# Reducing first derivatives among eight thermodynamic quantities to $C_P$, $\alpha$, $\kappa$ and $T,P,V,S$: the Jacobian and Bridgman theorem

A closed, rigid channel full of coolant is heated. Its pressure rise per kelvin is a derivative at constant volume, whereas its expansion coefficient is defined at constant pressure and its compressibility at constant temperature. The theorem derived here converts between such derivatives by one division.

Let $X$, $Y$ and $Z$ be any three different members of the set $P, V, T, S, U, H, F, G$. Then

$$\left(\frac{\partial X}{\partial Y}\right)_Z=\frac{\partial(X,Z)/\partial(T,P)}{\partial(Y,Z)/\partial(T,P)}$$

wherever the denominator is not zero. The right-hand side can be written with the heat capacity $C_P$, the expansion coefficient $\alpha$, the isothermal compressibility $\kappa$ and the quantities $T, P, V, S$ alone.

## 1. Premises and conventions

The system is a fixed amount of a single phase of fixed composition, in equilibrium, whose only work is volume work. Its state is set by temperature $T$ and pressure $P$. The Gibbs energy $G(T,P)$ is three times continuously differentiable and obeys

$$dG=-S\,dT+V\,dP. \tag{1}$$

The other potentials are defined by

$$H=G+TS,\qquad U=H-PV,\qquad F=G-PV. \tag{2}$$

Here $S$ is entropy, $V$ volume, $H$ enthalpy, $U$ internal energy and $F$ Helmholtz energy. All are extensive and refer to the same amount of substance, as do the heat capacities. The three coefficients are

$$C_P=\left(\frac{\partial H}{\partial T}\right)_P,\qquad \alpha=\frac1V\left(\frac{\partial V}{\partial T}\right)_P,\qquad \kappa=-\frac1V\left(\frac{\partial V}{\partial P}\right)_T. \tag{3}$$

The phase is taken to be stable, with $\kappa>0$ and a positive heat capacity at constant volume, $C_V>0$.

A subscript $T$ or $P$ on a state function means its partial derivative in the coordinates $(T,P)$. Thus $X_T=(\partial X/\partial T)_P$ and $X_P=(\partial X/\partial P)_T$. The names $C_P$ and $C_V$ keep their usual meaning as heat capacities. The Jacobian is abbreviated by a bracket:

$$[X,Z]=\frac{\partial(X,Z)}{\partial(T,P)}=X_TZ_P-X_PZ_T. \tag{4}$$

Exchanging the two entries changes the sign, so $[Z,X]=-[X,Z]$ and $[X,X]=0$.

## 2. Why a derivative is a ratio of brackets

Take a state at which $[Y,Z]\neq0$. Then $Z_T$ and $Z_P$ cannot both vanish there, because (4) would make the bracket zero. Move through this state along the curve with parameter $\lambda$ defined by

$$\frac{dT}{d\lambda}=Z_P,\qquad \frac{dP}{d\lambda}=-Z_T. \tag{5}$$

The chain rule gives the change of $Z$ along this curve:

$$\frac{dZ}{d\lambda}=Z_TZ_P-Z_PZ_T=0.$$

The curve therefore keeps $Z$ constant. The same chain rule applied to $X$ and $Y$ gives

$$\frac{dX}{d\lambda}=X_TZ_P-X_PZ_T=[X,Z],\qquad \frac{dY}{d\lambda}=[Y,Z].$$

Since $dY/d\lambda\neq0$, the variable $Y$ can itself serve as the parameter near the chosen state. Dividing the two rates yields

$$\left(\frac{\partial X}{\partial Y}\right)_Z=\frac{[X,Z]}{[Y,Z]}. \tag{6}$$

This is the first half of the theorem. If $[Y,Z]=0$ at a state, formula (6) does not apply there.

## 3. The six base brackets

The second half requires the brackets themselves. Start with the four variables $T, P, V, S$.

**Temperature and pressure.** As coordinates they have $T_T=1$, $T_P=0$, $P_T=0$ and $P_P=1$.

**Volume.** Definitions (3) give $V_T=\alpha V$ and $V_P=-\kappa V$.

**Entropy.** From $H=G+TS$ and $G_T=-S$,

$$C_P=H_T=-S+S+TS_T=TS_T,$$

so $S_T=C_P/T$. From (1), $S=-G_T$ and $V=G_P$. The mixed second derivatives of $G$ are equal, hence

$$S_P=-\frac{\partial^2G}{\partial P\,\partial T}=-V_T=-\alpha V. \tag{7}$$

Insert these derivatives in (4):

$$[T,P]=1,\qquad [T,V]=-\kappa V,\qquad [T,S]=-\alpha V,$$

$$[P,V]=-\alpha V,\qquad [P,S]=-\frac{C_P}{T},$$

$$[V,S]=(\alpha V)(-\alpha V)-(-\kappa V)\frac{C_P}{T}=\frac{\kappa VC_P}{T}-\alpha^2V^2. \tag{8}$$

The last bracket becomes shorter with the heat capacity at constant volume, $C_V=(\partial U/\partial T)_V$. Differentiating $U=G+TS-PV$ and using (1) gives $dU=T\,dS-P\,dV$. At constant volume this leaves $dU=T\,dS$. Therefore, by (6),

$$C_V=T\left(\frac{\partial S}{\partial T}\right)_V=T\frac{[S,V]}{[T,V]}=\frac{T[V,S]}{\kappa V}=C_P-\frac{TV\alpha^2}{\kappa}. \tag{9}$$

It follows that

$$[V,S]=\frac{\kappa VC_V}{T}. \tag{10}$$

In what follows $C_V$ is an abbreviation for the last expression in (9), and adds no new material coefficient. Equation (9) also shows that $C_P\geq C_V>0$.

## 4. Reducing the four potentials

Differentiate the definitions (2) and substitute (1). The results are

$$dU=T\,dS-P\,dV,\qquad dH=T\,dS+V\,dP,$$

$$dF=-S\,dT-P\,dV,\qquad dG=-S\,dT+V\,dP. \tag{11}$$

A bracket is linear in the derivatives of its first entry. Each differential in (11) can therefore be copied into a bracket, with any second entry $Z$:

$$[U,Z]=T[S,Z]-P[V,Z],\qquad [H,Z]=T[S,Z]+V[P,Z],$$

$$[F,Z]=-S[T,Z]-P[V,Z],\qquad [G,Z]=-S[T,Z]+V[P,Z]. \tag{12}$$

By the sign rule the same replacement works in the second entry. For example, $[Z,U]=T[Z,S]-P[Z,V]$. Two replacements at most turn every bracket into a combination of the six base brackets.

The base brackets contain $C_P,\alpha,\kappa,T$ and $V$. The replacements add factors $T,P,V$ and $S$. No other quantity enters, so by (6) every derivative in the set reduces to the seven quantities named in the theorem. This completes the proof.

## 5. The complete table

The table carries out the replacements. Together with the six base brackets it covers every pair. A pair in the opposite order has the opposite sign.

| Bracket | Replacement | Result |
|---|---|---|
| $[T,U]$ | $T[T,S]-P[T,V]$ | $V(P\kappa-T\alpha)$ |
| $[T,H]$ | $T[T,S]+V[T,P]$ | $V(1-T\alpha)$ |
| $[T,F]$ | $-P[T,V]$ | $P\kappa V$ |
| $[T,G]$ | $V[T,P]$ | $V$ |
| $[P,U]$ | $T[P,S]-P[P,V]$ | $-C_P+P\alpha V$ |
| $[P,H]$ | $T[P,S]$ | $-C_P$ |
| $[P,F]$ | $-S[P,T]-P[P,V]$ | $S+P\alpha V$ |
| $[P,G]$ | $-S[P,T]$ | $S$ |
| $[V,U]$ | $T[V,S]$ | $\kappa VC_V$ |
| $[V,H]$ | $T[V,S]+V[V,P]$ | $\kappa VC_V+\alpha V^2$ |
| $[V,F]$ | $-S[V,T]$ | $-S\kappa V$ |
| $[V,G]$ | $-S[V,T]+V[V,P]$ | $\alpha V^2-S\kappa V$ |
| $[S,U]$ | $-P[S,V]$ | $P\kappa VC_V/T$ |
| $[S,H]$ | $V[S,P]$ | $VC_P/T$ |
| $[S,F]$ | $-S[S,T]-P[S,V]$ | $P\kappa VC_V/T-S\alpha V$ |
| $[S,G]$ | $-S[S,T]+V[S,P]$ | $VC_P/T-S\alpha V$ |
| $[U,H]$ | $T[U,S]+V[U,P]$ | $V(C_P-P\alpha V-P\kappa C_V)$ |
| $[U,F]$ | $-S[U,T]-P[U,V]$ | $SV(P\kappa-T\alpha)+P\kappa VC_V$ |
| $[U,G]$ | $-S[U,T]+V[U,P]$ | $SV(P\kappa-T\alpha)+V(C_P-P\alpha V)$ |
| $[H,F]$ | $-S[H,T]-P[H,V]$ | $SV(1-T\alpha)+PV(\kappa C_V+\alpha V)$ |
| $[H,G]$ | $-S[H,T]+V[H,P]$ | $SV(1-T\alpha)+VC_P$ |
| $[F,G]$ | $-S[F,T]+V[F,P]$ | $V(SP\kappa-S-P\alpha V)$ |

There is a second route to each entry that contains neither $T$ nor $P$. Because $[T,Z]=Z_P$ and $[P,Z]=-Z_T$, definition (4) can be rewritten as

$$[X,Z]=[T,X][P,Z]-[T,Z][P,X]. \tag{13}$$

For $X=F$ and $Z=G$ this gives

$$[F,G]=(P\kappa V)S-V(S+P\alpha V),$$

in agreement with the last row.

**The zero of entropy.** Some results contain $S$ itself. Adding a constant $s_0$ to $S$, with $U$ unchanged, adds $-Ts_0$ to both $F$ and $G$. This changes which states share the same $F$ or $G$. A derivative whose reduced form contains $S$ thus requires a stated entropy zero. One example is

$$\left(\frac{\partial T}{\partial P}\right)_G=\frac{[T,G]}{[P,G]}=\frac VS,\qquad S\neq0.$$

Adding a constant to $U$ instead shifts all four potentials by the same constant and leaves every bracket unchanged.

## 6. Four derivatives worked out

The procedure has three steps. Write the held variable as the second entry of both brackets, read the two brackets from the table, and cancel common factors.

**Temperature change at constant internal energy.** With $X=T$, $Y=V$ and $Z=U$,

$$\left(\frac{\partial T}{\partial V}\right)_U=\frac{[T,U]}{[V,U]}=\frac{V(P\kappa-T\alpha)}{\kappa VC_V}=\frac{P-T\alpha/\kappa}{C_V}. \tag{14}$$

The denominator is nonzero because $\kappa$, $V$ and $C_V$ are positive.

**Temperature change at constant enthalpy.** With $X=T$, $Y=P$ and $Z=H$,

$$\left(\frac{\partial T}{\partial P}\right)_H=\frac{[T,H]}{[P,H]}=\frac{V(1-T\alpha)}{-C_P}=\frac{V(T\alpha-1)}{C_P}. \tag{15}$$

For a sufficiently small pressure drop at constant enthalpy, the temperature falls if $T\alpha>1$ and rises if $T\alpha<1$.

**Pressure rise at constant volume.** With $X=P$, $Y=T$ and $Z=V$,

$$\left(\frac{\partial P}{\partial T}\right)_V=\frac{[P,V]}{[T,V]}=\frac{-\alpha V}{-\kappa V}=\frac{\alpha}{\kappa}. \tag{16}$$

The volume cancels. Two channels filled with the same liquid in the same state thus have the same initial pressure rise per kelvin, whatever their size.

**Pressure rise per unit of heat.** In a rigid vessel no volume work is done, so the first law makes the heat supplied equal to the change of $U$. The relevant derivative is

$$\left(\frac{\partial P}{\partial U}\right)_V=\frac{[P,V]}{[U,V]}=\frac{-\alpha V}{-\kappa VC_V}=\frac{\alpha}{\kappa C_V}. \tag{17}$$

This result does depend on size, because $C_V$ is extensive.

## 7. A check on an explicit fluid

Formula (14) can be tested without the table. Consider one mole of a model fluid with the Helmholtz energy

$$F(T,V)=-RT\ln\frac{V-b}{v_0}-\frac aV-cT\ln\frac T{T_r}.$$

Here $a$, $b$ and $c$ are positive constants, $v_0$ and $T_r$ are reference values, $R$ is the gas constant, and $V>b$. Only states with $\kappa>0$ are considered. From $dF=-S\,dT-P\,dV$,

$$P=\frac{RT}{V-b}-\frac a{V^2},\qquad S=R\ln\frac{V-b}{v_0}+c\ln\frac T{T_r}+c.$$

Then $U=F+TS=cT-a/V$, because the logarithms cancel. Holding $U$ fixed gives $T=(U+a/V)/c$, and direct differentiation yields

$$\left(\frac{\partial T}{\partial V}\right)_U=-\frac{a}{cV^2}. \tag{18}$$

Now use (14). By (16), $\alpha/\kappa=(\partial P/\partial T)_V=R/(V-b)$. Hence

$$P-T\frac{\alpha}{\kappa}=\frac{RT}{V-b}-\frac a{V^2}-\frac{RT}{V-b}=-\frac a{V^2}.$$

Since $C_V=(\partial U/\partial T)_V=c$, formula (14) reproduces (18), including its sign.

## 8. Numerical illustration: cooling water trapped in a rigid channel

Cooling water fills a channel in a wafer chuck. Both valves are closed and the chuck then warms up. The water is represented by a model liquid with assumed coefficients, so the numbers below belong to the model. The channel is rigid, contains no gas pocket, and the liquid remains a single phase.

The given conditions are:

- channel volume $V_0$: 50 cm³
- initial temperature $T_0$: 300 K
- initial pressure $P_0$: 0.1 MPa
- temperature rise $\Delta T$: 10 K

The assumed properties of the model liquid are:

- expansion coefficient $\alpha$: 3 × 10⁻⁴ K⁻¹
- isothermal compressibility $\kappa$: 0.45 GPa⁻¹
- initial density $\rho$: 1000 kg/m³
- initial specific heat capacity at constant pressure $c_P$: 4000 J/(kg K)

**Pressure.** Take $\alpha$ and $\kappa$ as constant over the heating. Integrating (16) at fixed volume gives

$$\Delta P=\int_{T_0}^{T_0+\Delta T}\frac{\alpha}{\kappa}\,dT=\frac{\alpha\,\Delta T}{\kappa}. \tag{19}$$

The pressure rises by 6.67 MPa, to a final value of 6.77 MPa. The rate is 0.667 MPa per kelvin.

The equation of state provides a check. Constant $\alpha$ and $\kappa$ in (3) integrate to

$$V=V_0\exp\left[\alpha(T-T_0)-\kappa(P-P_0)\right].$$

A rigid channel requires $V=V_0$. The exponent must then vanish, which again gives (19).

**Heat.** The trapped mass is $m=\rho V_0$, or 50.0 g. Dividing (9) by this mass, with $V_0/m=1/\rho$, gives the specific heat capacity at constant volume:

$$c_V=c_P-\frac{T_0\alpha^2}{\rho\kappa}.$$

Its value is 3940 J/(kg K). Assume that $c_V$ keeps this initial value during the heating. The heat taken up by the liquid is then $Q=mc_V\Delta T$, which equals 1970 J. Dividing the pressure rise by this heat gives 3.38 kPa per joule, the value of (17) with $C_V=mc_V$.

**Enthalpy.** The table gives

$$\left(\frac{\partial H}{\partial T}\right)_V=\frac{[H,V]}{[T,V]}=C_V+\frac{\alpha V}{\kappa}.$$

Multiplying by $\Delta T$ yields $\Delta H=Q+V_0\Delta P$, or 2300 J. This exceeds the heat supplied by 333 J, although no work is done. The heat balance of the rigid channel must therefore use $\Delta U$, not $\Delta H$.

**Permitted warming.** Suppose the channel has an assumed limit of 1 MPa on the pressure rise. Solving (19) for the temperature gives

$$\Delta T_{\max}=\frac{\kappa\,\Delta P_{\max}}{\alpha}.$$

The model liquid reaches the limit after warming by 1.50 K. The stated temperature rise of 10 K exceeds this value, so in this model the closed channel would pass its pressure limit.

The temperature rise $\Delta T$ runs from 0 to 10 K in the plot of the pressure rise (19), with $\alpha$ fixed at 3 × 10⁻⁴ K⁻¹ and $\kappa$ at 0.45 GPa⁻¹. The straight line crosses the assumed limit of 1 MPa at 1.50 K and reaches 6.67 MPa at the end of the heating.

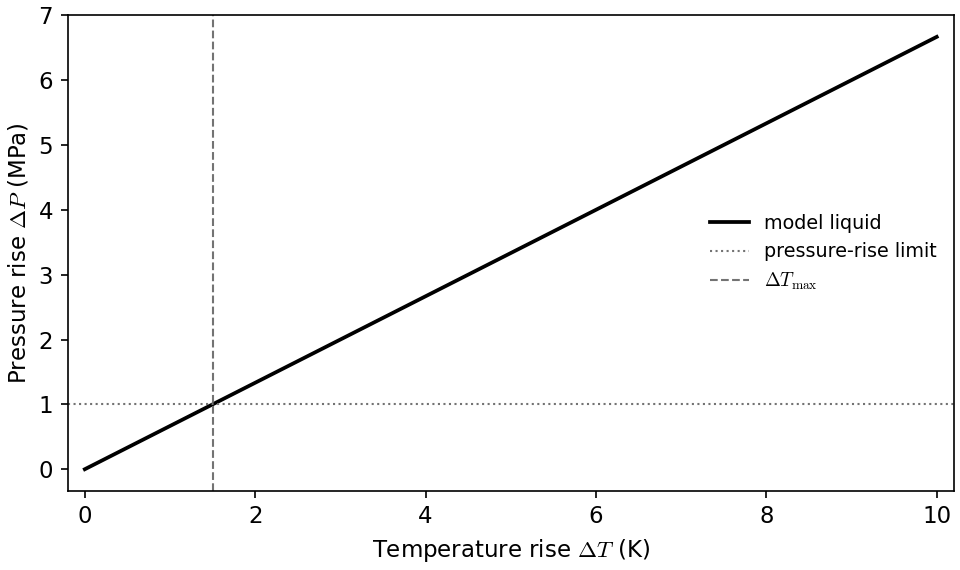

